# The Smrčka–Středa decomposition of the Hall conductivity

## Conventions and statement

**Signs.** Independent electrons of charge $-e$, with $e>0$, move in the $xy$ plane. The Hall conductivity is defined by $j_x=\sigma_{xy}\mathcal E_y$, and $B$ is the magnetic field along $+z$. The field enters through $\mathbf p\to\mathbf p+e\mathbf A$. Zeeman and exchange energies are held fixed when $B$ varies, so $M$ below is the orbital magnetic moment per area.

**The Hamiltonian.** We take

$$H=\frac{\mathbf p^2}{2m^*}+\boldsymbol\Lambda\cdot\mathbf p+U(\mathbf r),$$

with constant Hermitian spin matrices $\Lambda_x,\Lambda_y$ and a bounded Hermitian matrix $U$ that is periodic or statistically homogeneous. The velocity $\mathbf v=(i/\hbar)[H,\mathbf r]$ then obeys $[y,v_x]=[x,v_y]=0$. We assume a rotation axis along $z$ of order three or higher, on average if $U$ is random. The symmetric part of an in-plane tensor is then isotropic and has no $xy$ component.

**The trace.** $\mathrm{Tr}$ is the trace per unit area of the infinite plane, spin included. It is taken to be cyclic for products of velocities and functions of $H$. The resolvent is $G(z)=(z-H)^{-1}$, and $G^\pm=G(\varepsilon\pm i\eta)$, with $\eta\to0^+$ at the end. A prime is an energy derivative, so $G'=-G^2$. With the Fermi function $f$ at chemical potential $\mu$ and temperature $T$, the density is

$$n=\int d\varepsilon\,f\,\mathrm{Tr}\,\delta(\varepsilon-H),\qquad \delta(\varepsilon-H)=\frac{i}{2\pi}(G^+-G^-).\tag{1}$$

**The statement.** The Hall conductivity is $\sigma_{xy}=\sigma^{\rm I}+\sigma^{\rm II}$, where

$$\sigma^{\rm I}=\frac{e^2\hbar}{2\pi}\int d\varepsilon\,(-f')\,\mathrm{Tr}[v_xG^+v_yG^-],\tag{2}$$

$$\sigma^{\rm II}=-e\left(\frac{\partial n}{\partial B}\right)_{\mu,T}=-e\left(\frac{\partial M}{\partial\mu}\right)_{B,T}.\tag{3}$$

## Route A: resolvent algebra

**Where it starts.** The premise is the Kubo–Bastin formula of linear response,

$$\sigma_{xy}=ie^2\hbar\int d\varepsilon\,f\;\mathrm{Tr}\big[v_xG^{+\prime}v_y\,\delta(\varepsilon-H)-v_x\,\delta(\varepsilon-H)\,v_yG^{-\prime}\big].$$

Write $S(G_1,G_2)=\mathrm{Tr}[v_xG_1v_yG_2]$ and insert the delta function of (1), with the same $\eta$. This gives

$$\sigma_{xy}=-\frac{e^2\hbar}{2\pi}\int d\varepsilon\,fK,\tag{4}$$

$$K=S(G^{+\prime},G^+)+S(G^-,G^{-\prime})-S(G^{+\prime},G^-)-S(G^+,G^{-\prime}).$$

**Which part is a total derivative.** The two mixed terms of $K$ add up to $-[S(G^+,G^-)]'$. Each unmixed term is half a total derivative plus a remainder:

$$S(G',G)=\tfrac12[S(G,G)]'+\tfrac12Q,\qquad S(G,G')=\tfrac12[S(G,G)]'-\tfrac12Q,$$

$$Q(z)=\mathrm{Tr}\big[v_xGv_yG^2-v_xG^2v_yG\big].\tag{5}$$

With $Q^\pm=Q(\varepsilon\pm i\eta)$ we therefore have, at every $\eta>0$,

$$K=-P'+\tfrac12(Q^+-Q^-),$$

$$P=S(G^+,G^-)-\tfrac12S(G^+,G^+)-\tfrac12S(G^-,G^-).$$

**Why $P$ vanishes in a gap.** Regroup it as

$$P=\tfrac12S(G^+-G^-,G^-)-\tfrac12S(G^+,G^+-G^-).$$

Each term contains the factor $G^+-G^-$. If $\varepsilon$ lies outside the spectrum, $G^+$ and $G^-$ tend to the same bounded operator, and $P\to0$.

**The boundary terms.** Partial integration of $fP'$ leaves $fP$ at the two ends. At $+\infty$ the Fermi function removes it. At $-\infty$ it vanishes because the spectrum is bounded below. Hence

$$\sigma_{xy}=\frac{e^2\hbar}{2\pi}\int d\varepsilon\,(-f')P-\frac{e^2\hbar}{4\pi}\int d\varepsilon\,f\,(Q^+-Q^-).\tag{6}$$

By cyclicity $S(G,G)$ is symmetric under $x\leftrightarrow y$, so the rotation axis makes it zero. Then $P=S(G^+,G^-)$, and the first term of (6) is (2). At $T=0$ it is $e^2\hbar P(\mu)/2\pi$, which proves that $\sigma^{\rm I}=0$ when $\mu$ lies in a gap.

**How a uniform field gets into a trace.** It remains to identify $Q$. Add a field $\delta B$ through $\mathbf A=\tfrac12\delta B\,(-y,x)$. This potential grows with distance and lies outside the class of operators for which the trace is cyclic, so we first remove the growth with a phase. Write the kernel of the new resolvent as

$$e^{i\theta(\mathbf r,\mathbf r')}\,\tilde G(\mathbf r,\mathbf r'),\qquad\theta=-\frac{e\,\delta B}{2\hbar}(x'y-y'x),$$

where primes on coordinates label the second argument. Since $\hbar\nabla_{\mathbf r}\theta=-e\mathbf A(\mathbf r')$,

$$[\mathbf p+e\mathbf A(\mathbf r)]\,e^{i\theta}=e^{i\theta}\,[\mathbf p+e\mathbf A(\mathbf r-\mathbf r')].$$

The equation for $\tilde G$ thus contains the vector potential of the relative coordinate. To first order in $\delta B$, with $\tilde G=G+\delta G$,

$$(z-H)\,\delta G(\mathbf r,\mathbf r')=\frac{e\,\delta B}{2}\big[v_y(x-x')-v_x(y-y')\big]G(\mathbf r,\mathbf r').$$

**Where the coordinates go.** The product $(x-x')G(\mathbf r,\mathbf r')$ is the kernel of the commutator $[x,G]=G[x,H]G=i\hbar\,Gv_xG$, and likewise for $y$. Therefore

$$\delta G=\frac{i\hbar e\,\delta B}{2}\,\big(Gv_yGv_xG-Gv_xGv_yG\big).$$

The phase $\theta$ vanishes at $\mathbf r=\mathbf r'$ and drops out of the trace. No coordinate is left, so cyclicity applies, and comparison with (5) gives

$$\frac{\partial}{\partial B}\mathrm{Tr}\,G(z)=-\frac{i\hbar e}{2}\,Q(z).\tag{7}$$

**Why it is $\mu$ that is held fixed.** Differentiate (1) with $f$ unchanged, which means at fixed $\mu$ and $T$. By (7),

$$\frac{\partial n}{\partial B}=\frac{\hbar e}{4\pi}\int d\varepsilon\,f\,(Q^+-Q^-).$$

Multiplied by $-e$, this is the second term of (6), which proves the first form of (3).

**From density to magnetisation.** At fixed $T$ the grand potential per area obeys $d\Phi=-n\,d\mu-M\,dB$. Equality of its mixed derivatives gives $\partial n/\partial B=\partial M/\partial\mu$, the second form of (3). In a gap at $T=0$ the result reduces to the Středa formula, $\sigma_{xy}=-e\,\partial n/\partial B$.

## Route B: a uniform field compared with a static potential

**The ingredients.** Let $U$ be periodic or constant, with nondegenerate bands $E_a(\mathbf k)$ and normalised cell-periodic states $|a\rangle$. Write $\int_k=\int d^2k/(2\pi)^2$, $f_a=f(E_a)$, $E_{ab}=E_a-E_b$ and $v^x_{ab}=\langle a|v_x|b\rangle$. Differentiating the eigenvalue equation gives

$$\langle b|\partial_{k_y}a\rangle=\frac{\hbar v^y_{ba}}{E_{ab}}\qquad(b\ne a).\tag{8}$$

The quantity $X_{ab}=\hbar^2\,\mathrm{Im}(v^x_{ab}v^y_{ba})$ is antisymmetric in $a$ and $b$. It defines the Berry curvature and the orbital moment of a band:

$$\Omega_a=-2\sum_{b\ne a}\frac{X_{ab}}{E_{ab}^2},\qquad m_a=-\frac e\hbar\sum_{b\ne a}\frac{X_{ab}}{E_{ab}}.\tag{9}$$

**The current in a uniform field.** In the gauge $A_y=-\mathcal E_yt$ each wave vector drifts as $\hbar\dot k_y=-e\mathcal E_y$. First-order adiabatic perturbation theory mixes into $|a\rangle$ the state $|b\rangle$ with amplitude

$$c_b=-\frac{i\hbar\langle b|\partial_ta\rangle}{E_{ab}}=\frac{i\hbar e\mathcal E_y\,v^y_{ba}}{E_{ab}^2}.$$

The velocity gains $2\,\mathrm{Re}\sum_bc_bv^x_{ab}=e\mathcal E_y\Omega_a/\hbar$. The drift of the occupations adds a current proportional to $\sum_a\int_kf'_av^x_{aa}v^y_{aa}$, which is symmetric in $x$ and $y$ and therefore zero. Thus

$$\sigma_{xy}=-\frac{e^2}{\hbar}\sum_a\int_kf_a\Omega_a.\tag{10}$$

**The current in equilibrium.** Now apply a static potential energy $W=we^{iqy}+\text{c.c.}$, whose field is $\mathcal E_y=\partial_yW/e$, and let the electrons be in equilibrium at $T>0$. Between eigenstates of $H$, the first-order change of $f(H+W)$ is the matrix element of $W$ times the difference quotient of $f$. Let the labels 1 and 2 stand for $\mathbf k-\tfrac12q\hat{\mathbf y}$ and $\mathbf k+\tfrac12q\hat{\mathbf y}$. The current is $j_x=-ew\chi e^{iqy}+\text{c.c.}$, with

$$\chi(q)=\sum_{a,b}\int_k\frac{f(E_{b2})-f(E_{a1})}{E_{b2}-E_{a1}}\,\langle a1|v_x|b2\rangle\langle b2|a1\rangle.\tag{11}$$

The operator $v_x(\mathbf k)$ does not depend on $k_y$, so it is the same at both points. At $q=0$ the integrand is $\sum_a\partial_{k_x}f_a/\hbar$, whose integral vanishes. We need the term linear in $q$.

**The interband terms repeat the transport result.** For $b\ne a$, equation (8) gives $\langle b2|a1\rangle=-q\hbar v^y_{ba}/E_{ab}$ to first order. These terms contribute

$$-q\hbar\sum_{a\ne b}\int_k\frac{f_a-f_b}{E_{ab}^2}\,v^x_{ab}v^y_{ba}=\frac{iq}{\hbar}\sum_a\int_kf_a\Omega_a.$$

The real part of $v^x_{ab}v^y_{ba}$ has cancelled, because it is symmetric in $a,b$ while its weight is antisymmetric.

**The intraband terms are new.** For $b=a$ the difference quotient is $f'_a+O(q^2)$. With the projector $\Pi=|a\rangle\langle a|$, the product of matrix elements is $\mathrm{tr}[v_x\Pi_2\Pi_1]$, where $\mathrm{tr}$ is the trace at one $\mathbf k$. Expand

$$\Pi_2\Pi_1=\Pi+\tfrac12q\,[\partial_{k_y}\Pi,\Pi]+O(q^2).$$

By (8), $\mathrm{tr}[v_x(\partial_{k_y}\Pi)\Pi]=\hbar\sum_{b\ne a}v^x_{ab}v^y_{ba}/E_{ab}$, and the opposite order of the projectors gives the complex conjugate. The linear term of the product is therefore $-iqm_a/e$. Altogether $\chi=iq\kappa+O(q^2)$, with the real coefficient

$$\kappa=\sum_a\int_k\left(\frac{f_a\Omega_a}{\hbar}-\frac{f'_am_a}{e}\right).\tag{12}$$

At long wavelength the equilibrium current is $j_x=-e^2\kappa\,\mathcal E_y$.

**Why that current measures a density derivative.** Replace $W$ by a static vector potential $A_x=A_0e^{iqy}+\text{c.c.}$ The perturbation is $ev_xA_x$ and the field is $B=-\partial_yA_x$. In the density response the two vertices of (11) exchange their roles, which turns $\chi$ into its complex conjugate:

$$\delta n=eA_0\chi^*e^{iqy}+\text{c.c.}\;\longrightarrow\;e\kappa B\qquad(q\to0).$$

Hence $-e^2\kappa=-e\,\partial n/\partial B$.

**Why it also measures a magnetisation derivative.** The equilibrium current is a magnetisation current, $j_x=\partial_yM$. In a slowly varying potential $M$ takes its value at the local chemical potential $\mu-W$, so $j_x=-e(\partial M/\partial\mu)\mathcal E_y$. Both forms of (3) thus equal $-e^2\kappa$. Combining (10) and (12),

$$\sigma_{xy}=e\sum_a\int_k(-f'_a)\,m_a-e\frac{\partial n}{\partial B}.\tag{13}$$

**Recognising the Fermi-level trace.** In the band basis the antisymmetric part of the trace in (2) is $(i/\hbar^2)\sum_{a\ne b}\int_kX_{ab}\,g_b^+g_a^-$, with $g_a^\pm=1/(\varepsilon-E_a\pm i\eta)$. Use

$$g_b^+g_a^-=\frac{g_a^--g_b^+}{E_{ab}+2i\eta}.$$

As $\eta\to0$ the principal values form an expression symmetric in $a,b$, which cancels against $X_{ab}$. The delta functions give $i\pi[\delta(\varepsilon-E_a)+\delta(\varepsilon-E_b)]/E_{ab}$. By (9),

$$\mathrm{Tr}[v_xG^+v_yG^-]=\frac{2\pi}{e\hbar}\sum_a\int_km_a\,\delta(\varepsilon-E_a).$$

The first term of (13) is therefore (2), and the second derivation is complete. In a clean crystal $\sigma^{\rm I}$ is $e$ times the orbital moment summed over the Fermi surface, and it vanishes at $T=0$ when there is no Fermi surface.

## Both routes on a Rashba ferromagnet

**The model.** With Pauli matrices $\boldsymbol\tau$, a spin–orbit constant $\alpha$ and an exchange energy $\Delta\ne0$, take

$$H=\xi+\alpha(k_y\tau_x-k_x\tau_y)+\Delta\tau_z,\qquad\xi=\frac{\hbar^2k^2}{2m^*}.$$

The bands are $E_\pm=\xi\pm\lambda$, with $\lambda=\sqrt{\Delta^2+\alpha^2k^2}$. Put $\varepsilon_R=m^*\alpha^2/\hbar^2$ and $\sigma_0=e^2/2h$. Then $\xi=(\lambda^2-\Delta^2)/2\varepsilon_R$, and for isotropic integrands $\int_k=\int_{|\Delta|}^\infty\lambda\,d\lambda/2\pi\alpha^2$.

**The anticrossing is not a gap.** Let $|\mu|<|\Delta|$, between the two levels at $k=0$. The equation $E_-=\mu$ has the roots $\lambda=\varepsilon_R\pm D$, and $E_+=\mu$ has the roots $\lambda=-\varepsilon_R\pm D$, where

$$D=\sqrt{\varepsilon_R^2+2\varepsilon_R\mu+\Delta^2}.$$

In this window $D$ lies between $\big|\varepsilon_R-|\Delta|\big|$ and $\varepsilon_R+|\Delta|$. One root therefore exceeds $|\Delta|$, namely $\lambda_F=\varepsilon_R+D$. There is one Fermi circle, in the lower band, and on it $dE_-/d\lambda=D/\varepsilon_R$.

**Route A, the Fermi-level term.** The velocities are $\hbar v_x=\hbar^2k_x/m^*-\alpha\tau_y$ and $\hbar v_y=\hbar^2k_y/m^*+\alpha\tau_x$. The resolvent is $G=(z-2\xi+H)/N$, with $N(z)=(z-E_+)(z-E_-)$. The antisymmetric part of $\mathrm{tr}[v_xG^+v_yG^-]$ is then $-4\alpha^2\Delta\eta/\hbar^2|N(\varepsilon+i\eta)|^2$. At $\varepsilon=\mu$ the ratio $\eta/|N|^2$ tends to $\pi\delta(\mu-E_-)/4\lambda^2$, so at $T=0$

$$\sigma^{\rm I}=-\sigma_0\lim_{\eta\to0}\frac{4\Delta\eta}{\pi}\int_{|\Delta|}^\infty\frac{\lambda\,d\lambda}{|N(\mu+i\eta)|^2}=-\sigma_0\frac{\Delta\,\varepsilon_R}{\lambda_FD}.\tag{14}$$

**Route A, the density term.** The spin trace in (5) is $4i\alpha^2\Delta/\hbar^2N^2$, and (7) becomes $\partial_B\mathrm{Tr}\,G=(2e\Delta/h)\int\lambda\,d\lambda/N^2$. With $g_\pm=1/(z-E_\pm)$,

$$\frac1{N^2}=\frac{g_--g_+}{4\lambda^3}+\frac{g_-^2+g_+^2}{4\lambda^2}.$$

In the energy integral (1) a simple pole yields $f$ and a double pole yields $f'$. Hence

$$\sigma^{\rm II}=-\sigma_0\,\Delta\int_{|\Delta|}^\infty d\lambda\left[\frac{f_--f_+}{\lambda^2}+\frac{f'_-+f'_+}{\lambda}\right].\tag{15}$$

At $T=0$ the integral is $1/|\Delta|-1/\lambda_F-\varepsilon_R/\lambda_FD$. Since $\lambda_F=\varepsilon_R+D$,

$$\sigma^{\rm II}=-\sigma_0\left(\operatorname{sgn}\Delta-\frac{\Delta}{D}\right).\tag{16}$$

The double poles show that $\sigma^{\rm II}$ has a Fermi-surface part of its own, equal to $-\sigma^{\rm I}$.

**Route B.** The same velocities give $X_{-+}=\alpha^2\langle-|\tau_z|-\rangle=-\alpha^2\Delta/\lambda$. By (9),

$$\Omega_\mp=\pm\frac{\alpha^2\Delta}{2\lambda^3},\qquad m_\pm=-\frac{e\alpha^2\Delta}{2\hbar\lambda^2}.$$

The density of states at $\mu$ is $\lambda_F\varepsilon_R/2\pi\alpha^2D$. Multiplying it by $em_-$ reproduces (14). Integrating the curvature over the occupied disc in (10) gives

$$\sigma_{xy}=-\sigma_0\left(\operatorname{sgn}\Delta-\frac{\Delta}{\lambda_F}\right),\tag{17}$$

which is the sum of (14) and (16).

**Sizes in a model electron gas.** Assume $m^*/m_e$ = 0.3, $\alpha$ = 0.5 eV Å and $\Delta$ = 20 meV, so that $\varepsilon_R$ = 9.84 meV. At $T=0$, equations (14), (16) and (17) give the following values for this model.

| $\mu$ (meV) | $D$ (meV) | $\lambda_F$ (meV) | $\sigma^{\rm I}/\sigma_0$ | $\sigma^{\rm II}/\sigma_0$ | $\sigma_{xy}/\sigma_0$ |
|---|---|---|---|---|---|
| −10 | 17.3 | 27.2 | -0.418 | 0.155 | -0.264 |
| 5 | 24.4 | 34.2 | -0.236 | -0.180 | -0.416 |
| 15 | 28.1 | 38.0 | -0.184 | -0.289 | -0.474 |

By (16), $\sigma^{\rm II}$ changes sign where $D=|\Delta|$, at $\mu=-\varepsilon_R/2$ = −4.92 meV. In the first row $-e\,\partial n/\partial B$ and $\sigma_{xy}$ have opposite signs.

The plot below shows $\sigma^{\rm I}$, $\sigma^{\rm II}$ and their sum $\sigma_{xy}$ across the window $|\mu|<|\Delta|$ at $T=0$, for $\Delta$ = 20 meV and $\varepsilon_R$ = 9.84 meV. At $\mu=-\Delta$, which for these parameters is the bottom of the lower band, the two terms are finite and cancel, so $\sigma_{xy}$ starts from zero. As $\mu$ rises, $\sigma^{\rm I}$ shrinks in magnitude but does not vanish, so the density term alone equals $\sigma_{xy}$ nowhere in the anticrossing.

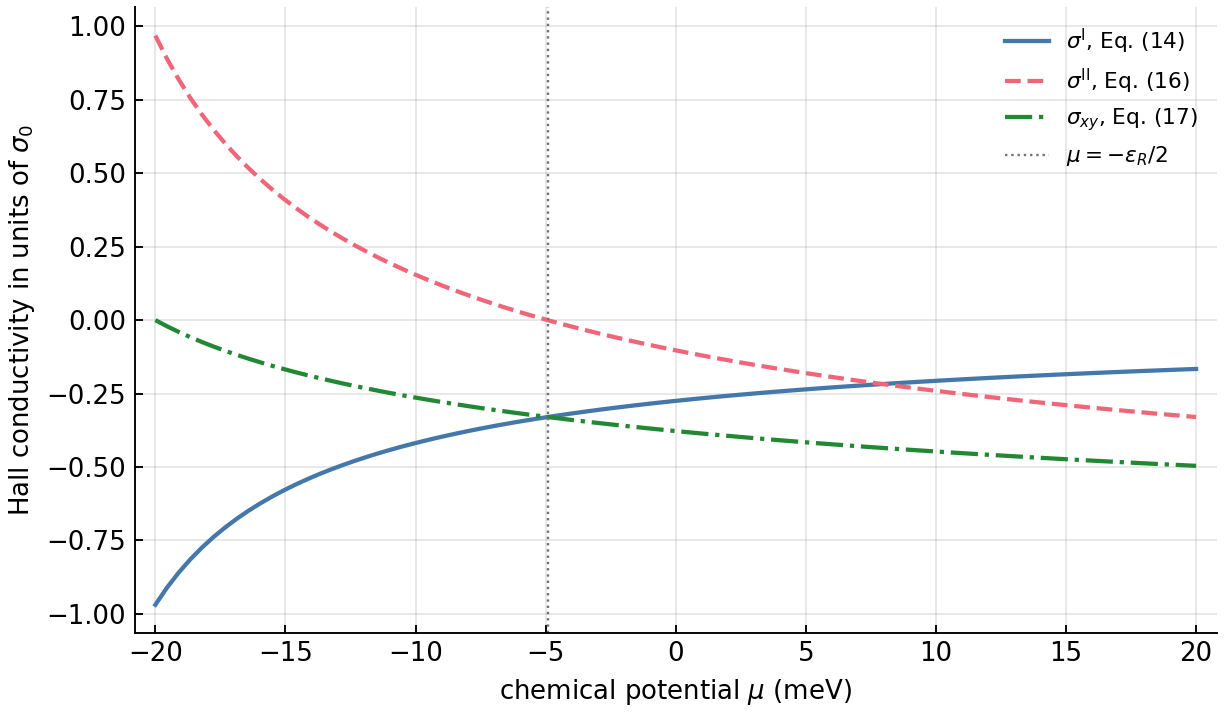

**Counting Landau levels checks (15).** For $B>0$ put $\omega=eB/m^*$. The spin–orbit term couples the oscillator states $|\ell-1,\uparrow\rangle$ and $|\ell,\downarrow\rangle$ with squared matrix element $2\varepsilon_R\hbar\omega\ell$, and it leaves $|0,\downarrow\rangle$ uncoupled. The levels are

$$E_0=\tfrac12\hbar\omega-\Delta,\qquad E_{\ell\pm}=\ell\hbar\omega\pm\sqrt{(\Delta-\tfrac12\hbar\omega)^2+2\varepsilon_R\hbar\omega\ell}\quad(\ell\ge1),$$

each with $eB/h$ states per area. By time reversal, reversing $B$ is equivalent to reversing $\Delta$. At $\mu$ = 5 meV, $T$ = 10 K and $B$ = 2 T, filling these levels gives $-e[n(B)-n(-B)]/2B$ = −0.179 $\sigma_0$. The integral (15) at the same $\mu$ and $T$ gives −0.179 $\sigma_0$.

**The massive Dirac cone.** Drop $\xi$, so that $E_\pm=\pm\lambda$ and the anticrossing becomes a gap with mass term $\Delta$. The integrand of (15) is now the $\lambda$ derivative of $-(f_--f_+)/\lambda$, and

$$\sigma^{\rm II}=-\frac{e^2}{2h}\operatorname{sgn}\Delta\;\big[f(-|\Delta|)-f(|\Delta|)\big].$$

At $T=0$ this is $-(e^2/2h)\operatorname{sgn}\Delta$ in the gap and zero in either band. The integral in (14) gives $\sigma^{\rm I}=0$ in the gap and $\sigma^{\rm I}=-\sigma_0\Delta/|\mu|$ in the bands. Thus $P$ decays as $1/|\varepsilon|$, and the boundary term dropped in (6) vanishes although this spectrum has no lower bound.

## What each route assumes

**Shared premises.** Both routes use independent electrons, linear response, a Hamiltonian of the stated form and a field $B$ that couples to the orbital motion alone. Both use the rotation axis to discard the part of the conductivity that is symmetric in $x$ and $y$. Both give $\sigma^{\rm I}=0$ when $T=0$ and $\mu$ lies in a gap of the whole spectrum.

**Route A.** It assumes the Kubo–Bastin formula with one energy-independent $\eta$, a cyclic trace per area, and $P\to0$ as $\varepsilon\to-\infty$. The derivative with respect to $B$ is taken at finite $\eta$ and under the energy integral, and the limit $\eta\to0$ is assumed to exist. No step uses a crystal momentum or a vanishing background field. The decomposition therefore holds with static disorder and in a uniform magnetic field. With disorder, the quantity to be averaged in (2) is the whole product of velocities and resolvents.

**Route B.** It assumes a periodic or constant $U$, no background field, nondegenerate bands and adiabatic motion without scattering. It takes $q\to0$ at $T>0$, before any limit $T\to0$. It also assumes that the equilibrium response is local, so that its long-wavelength limit gives the derivatives of the uniform system. It does not use the Kubo–Bastin formula. Under these premises $\sigma^{\rm II}$ is the Hall response of the equilibrium state to a slowly varying potential, and $\sigma^{\rm I}$ is the amount by which the response to a uniform field exceeds it.

**The worked formulas.** Equations (14) to (17) use $U=\Delta\tau_z$ and $\eta\to0$, so they are results for the clean model, where the premises of the two routes overlap.